RADIAL CLUSTER ORBITALS OF B₁₂H₁₂²⁻ FROM SURFACE HARMONICS

1. The model and the claim

Place the twelve boron atoms of B₁₂H₁₂²⁻ at the vertices of a regular icosahedron. Give each atom one radial orbital that points to the centre, all twelve with the same sign inwards. The model rests on these premises:

• The radial orbitals are orthonormal.
• Each has the same energy α.
• Two orbitals joined by an edge interact through β, with β < 0. All other pairs have zero interaction.
• The tangential boron orbitals and the B–H bonds are left out.

Let A be the adjacency matrix: A_ij = 1 if i and j share an edge, and 0 otherwise. Then

H = α I + β A.

Write u_i for the unit vector from the centre to vertex i. A surface harmonic of degree L becomes a cluster orbital when it is read off at the vertices:

c_i = Y_LM(u_i), with M = −L, …, L.

The Y_LM are taken real and normalised to ∫ Y_LM² dΩ = 1 over the sphere. For a cluster with n vertices and e edges, where each edge subtends the same angle ω at the centre, the claim is

W_L = α + (2e/n) β P_L(cos ω).

P_L is the Legendre polynomial with P_L(1) = 1. You will derive this twice. The first route averages over M. The second looks at one vertex and its neighbours.

2. The geometry you need

Put one vertex N at the north pole. Its five neighbours, called U, form a ring at polar angle ω, spaced by 2π/5 in azimuth. Five more vertices, called D, form a ring at polar angle π − ω, turned by π/5 against the first ring. The last vertex S is the south pole.

Stop and predict: which condition fixes ω?

The edge N–U and the edge between neighbouring U vertices must subtend the same angle. With x = cos ω and c = cos(2π/5), this reads

x² + (1 − x²)c = x.

Collect the terms and factor:

(1 − c)x² − x + c = (x − 1)[(1 − c)x − c] = 0.

The root x = 1 puts all the U vertices on the pole, so take x = c/(1 − c). Insert c = (√5 − 1)/4:

x = (√5 − 1)/(5 − √5) = 1/√5.

So ω = 63.43°. A U–D edge gives −x² + (1 − x²)cos(π/5) = −1/5 + (1 + √5)/5 = 1/√5, the same angle again.

Each vertex has five edges and each edge has two ends. Hence e = 12 × 5/2 = 30 and 2e/n = 5.

3. Route one: average over M

Step 1. Define the average.

A single Y_LM gives the energy quotient cᵀHc/cᵀc, provided that c is not zero. Some harmonics may vanish at every vertex, and then the quotient is 0/0. Sum the numerators and the denominators separately to avoid this:

W_L = Σ_M c_MᵀHc_M / Σ_M c_Mᵀc_M.

This is a mean in which each M counts in proportion to its squared norm on the vertices. A harmonic that vanishes at all vertices has zero weight.

Stop and predict: both sums contain products Y_LM(u_i)Y_LM(u_j) summed over M. Which theorem removes the sum?

Step 2. Use the addition theorem.

For real orthonormal harmonics,

Σ_M Y_LM(u)Y_LM(v) = [(2L + 1)/4π] P_L(u·v).

The right side depends on the angle between u and v alone.

Step 3. Evaluate the denominator.

Here u = v at each vertex, and P_L(1) = 1. The n vertices give

Σ_M c_Mᵀc_M = n(2L + 1)/4π.

Step 4. Evaluate the numerator.

The diagonal part of H contributes α times the denominator. The rest is

β Σ_ij A_ij Σ_M Y_LM(u_i)Y_LM(u_j).

Stop and predict: does each edge enter once or twice?

It enters twice, once as (i, j) and once as (j, i). Each entry carries P_L(cos ω), so this part equals

2eβ [(2L + 1)/4π] P_L(cos ω).

Step 5. Divide.

The factor (2L + 1)/4π cancels, and

W_L = α + (2e/n) β P_L(cos ω).

This is the claimed formula, so far as a mean. Whether the mean is also a level of H is a separate question.

Step 6. Test the spread.

Write λ_L = (2e/n)P_L(cos ω) for the mean of A. The mean of A² with the same weights is

S_L = Σ_M |Ac_M|² / Σ_M |c_M|² = (1/n) Σ_ij (A²)_ij P_L(u_i·u_j).

Because A is symmetric, expanding the square gives

Σ_M |(A − λ_L)c_M|² / Σ_M |c_M|² = S_L − 2λ_L² + λ_L² = S_L − λ_L².

Stop and predict: what follows if S_L = λ_L²?

A sum of squares is then zero, so every term is zero. Each sampled harmonic satisfies Ac_M = λ_L c_M, and each one that is not the zero vector is an eigenvector.

Now find S_L for the icosahedron. The element (A²)_ij counts the common neighbours of i and j. Take i = N:

• N with itself: 5.
• N with a U vertex: 2, the two U vertices beside it.
• N with a D vertex: 2, the two U vertices joined to it.
• N with S: 0.

All vertices are equivalent, so the sum over i cancels the factor 1/n. There are five U vertices at cosine x and five D vertices at cosine −x. With P_L(−x) = (−1)^L P_L(x),

S_L = 5 + 10[1 + (−1)^L] P_L(x).

The Legendre polynomials at x = 1/√5 are

P₀ = 1
P₁ = x = 1/√5
P₂ = (3x² − 1)/2 = −1/5
P₃ = (5x³ − 3x)/2 = −1/√5.

Compare the two sides for each L:

L = 0: S = 25, λ = 5, λ² = 25
L = 1: S = 5, λ = √5, λ² = 5
L = 2: S = 1, λ = −1, λ² = 1
L = 3: S = 5, λ = −√5, λ² = 5

The spread is zero in all four cases. For L = 0 to 3 the mean W_L is therefore an eigenvalue of H.

4. Route two: one vertex and its ring

Start again from H = αI + βA. This route needs neither the average over M nor the addition theorem. It asks what A does to a sampled harmonic at a single vertex.

Step 1. Write the action of A.

Let f be any surface harmonic of degree L, and let c_i = f(u_i). Then

(Ac)_i = sum of f over the neighbours of vertex i.

If this sum equals one fixed number times f(u_i) at every vertex, c is an eigenvector or the zero vector.

Step 2. Turn the axes.

Choose new polar coordinates θ′, φ′ with vertex i at θ′ = 0. A surface harmonic of degree L is the restriction to the sphere of a homogeneous polynomial of degree L that obeys Laplace's equation. A rotation preserves both the degree and the Laplacian. So f is still a harmonic of the same degree L in the new coordinates:

f = Σ_m b_m P_L^|m|(cos θ′) exp(imφ′), with m = −L, …, L.

The P_L^|m| are associated Legendre functions, and P_L^0 = P_L.

Stop and predict: which terms survive at vertex i itself?

For m ≠ 0 the function P_L^|m| contains the factor (sin θ′)^|m|, which is zero at the pole. Since P_L(1) = 1,

f(u_i) = b₀.

Step 3. Sum over the ring.

Rotation by 2π/5 about the axis through vertex i maps the icosahedron onto itself. The five neighbours therefore lie at θ′ = ω and φ′ = φ₀ + 2πk/5, with k = 0, …, 4. The sum over neighbours contains, for each m, the factor

Σ_k exp[im(φ₀ + 2πk/5)].

Stop and predict: for which m does this differ from zero?

It is a geometric sum. It equals 5 exp(imφ₀) if m is a multiple of 5, and it vanishes otherwise. For L ≤ 4 the range −L, …, L holds one multiple of 5, namely m = 0. Hence

(Ac)_i = 5 b₀ P_L(cos ω) = 5 P_L(cos ω) c_i.

Step 4. Read off the energy.

The factor 5P_L(cos ω) contains no reference to vertex i. The same argument holds at every vertex, so

Hc = [α + 5β P_L(cos ω)] c.

Every sampled harmonic with L ≤ 4 that is not the zero vector is an eigenvector. Now replace 5 by a general number q of neighbours, evenly spaced on a ring at angle ω. The geometric sum then leaves m = 0 alone for L < q, and the eigenvalue is α + qβP_L(cos ω). Counting edge ends gives nq = 2e, so q = 2e/n and

W_L = α + (2e/n) β P_L(cos ω).

This is the formula of route one, reached here as an eigenvalue from the start.

A check by hand. Take L = 3 and f = P₃(cos θ) about the original pole. Its values are 1 at N, −1/√5 at each U, +1/√5 at each D and −1 at S. The predicted factor is −√5.

• At N, the five U values add up to −√5, which is −√5 × 1.
• At a U vertex, the neighbours are N, two U and two D. Their sum is 1 − 2/√5 + 2/√5 = 1, which is −√5 × (−1/√5).

The vertices D and S repeat these sums with the opposite sign.

5. Do these levels fill the spectrum?

Twelve orbitals must give twelve levels, counted with degeneracy. The harmonics with L = 0 to 3 number 1 + 3 + 5 + 7 = 16.

Stop and predict: how can 16 harmonics fit into 12 dimensions?

Some of them must become linearly dependent once they are sampled. Let r_L be the number of independent vectors among the c_M of degree L. It equals the rank of the matrix G with elements G_ij = P_L(u_i·u_j), because by the addition theorem G is a positive multiple of Σ_M c_M c_Mᵀ.

G has r_L non-zero eigenvalues g. Their sum is the trace, 12. The sum of their squares is the trace of G², which is the sum of all squared elements:

Σ g² = 12[2 + 10 P_L(x)²].

The 2 comes from the vertex itself and its antipode, the 10 from the two rings. The Cauchy–Schwarz inequality (Σ g)² ≤ r_L Σ g² now gives

r_L ≥ 12/[2 + 10 P_L(x)²].

For L = 0, 1, 2, 3 the right side is 1, 3, 5, 3, and these add up to 12. The four values λ_L differ, so their eigenvectors are mutually orthogonal and the r_L cannot add up to more than 12. Each bound is therefore met with equality.

For L = 3, seven harmonics give three independent orbitals. The other four dimensions consist of combinations that vanish at every vertex.

To put the levels on an energy scale, assume β = −2 eV. This is a parameter of the model, so the last column below belongs to the model and is no measured property of B₁₂H₁₂²⁻.

L | degeneracy | (W_L − α)/β | (W_L − α) in eV
0 | 1 | 5 | -10.00
1 | 3 | √5 | -4.47
2 | 5 | −1 | 2.00
3 | 3 | −√5 | 4.47

Since β is negative, the energy rises with L through these four sets. The degeneracy-weighted sum of the third column is 5 + 3√5 − 5 − 3√5 = 0, as the zero trace of A requires.

6. Try the octahedron

Use the same model for six radial orbitals at the vertices of a regular octahedron. There are 12 edges, and neighbouring vertices lie at right angles.

Stop and predict: find 2e/n, cos ω and the three levels before you read on.

Here 2e/n = 4 and cos ω = 0. With P₀(0) = 1, P₁(0) = 0 and P₂(0) = −1/2,

W₀ = α + 4β
W₁ = α
W₂ = α − 2β.

Each vertex has four neighbours evenly spaced on a ring, and L ≤ 2 is less than 4. Route two therefore makes all three values eigenvalues. The rank bound becomes r_L ≥ 6/[2 + 4P_L(0)²], which gives 1, 3 and 2. These add up to 6, so the spectrum is complete.

The plot below shows P_L(cos ω), which is (W_L − α) in units of (2e/n)β, against the edge angle ω for L = 0 to 3, with the angles of the two clusters marked. At the icosahedron's angle the four curves have four different values, which fall as L rises. At the octahedron's angle the curves for L = 1 and L = 3 meet at zero, so L = 3 adds no new value to the three levels.

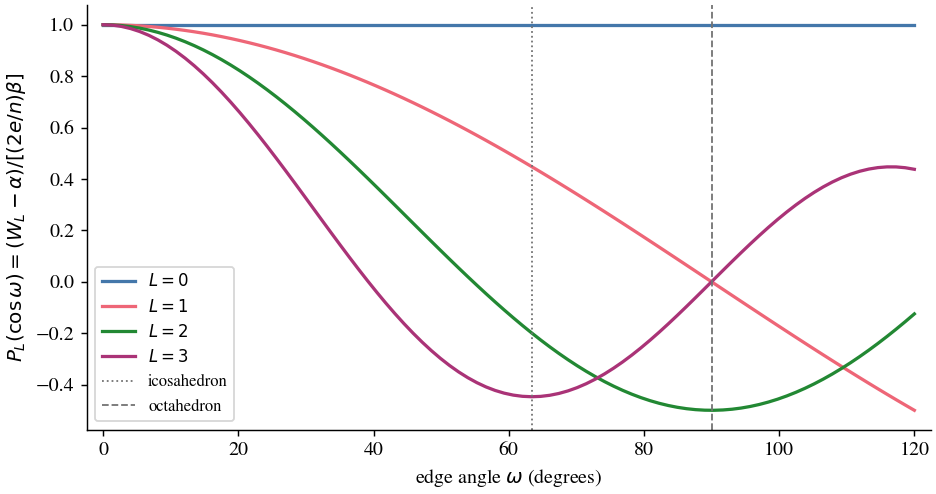

7. What each route assumes

Both routes use the premises of section 1: orthonormal radial orbitals, one α, one β for all edges, no other interactions and no mixing with tangential orbitals. They differ in what they ask of the geometry.

Route one, for the mean:
• Every edge subtends the same angle ω at the centre.
• The vertices need not be equivalent, and they need not have equal numbers of neighbours. Steps 1 to 5 use the total number of edges alone.
• L may be any non-negative integer.
• The result is a norm-weighted mean over M. It becomes a level for every non-zero sampled harmonic when S_L = λ_L², a condition to be checked for each cluster and each L.

If the edges subtend different angles, step 4 still holds edge by edge. The mean is then

W_L = α + (2β/n) Σ_edges P_L(cos ω_edge).

Route two, for the levels:
• Every vertex has the same number q of neighbours.
• Around each vertex these neighbours are evenly spaced on a ring at the same angle ω.
• L is less than q.
• The result is an eigenvalue equation, with no average and no further test.

Stop and predict: what happens for the icosahedron at L = 5?

Route two no longer applies, because m = ±5 survives the sum over the ring. Route one still gives a mean. From P₅(x) = (63x⁵ − 70x³ + 15x)/8 at x = 1/√5,

(W₅ − α)/β = 5P₅(1/√5) = 11/(5√5) = 0.9839.

Section 5 showed that the complete list of eigenvalues of A is 5, √5, −1 and −√5. The new number is not in the list. So W₅ is the mean of sampled harmonics that mix different levels, and it is not itself a level.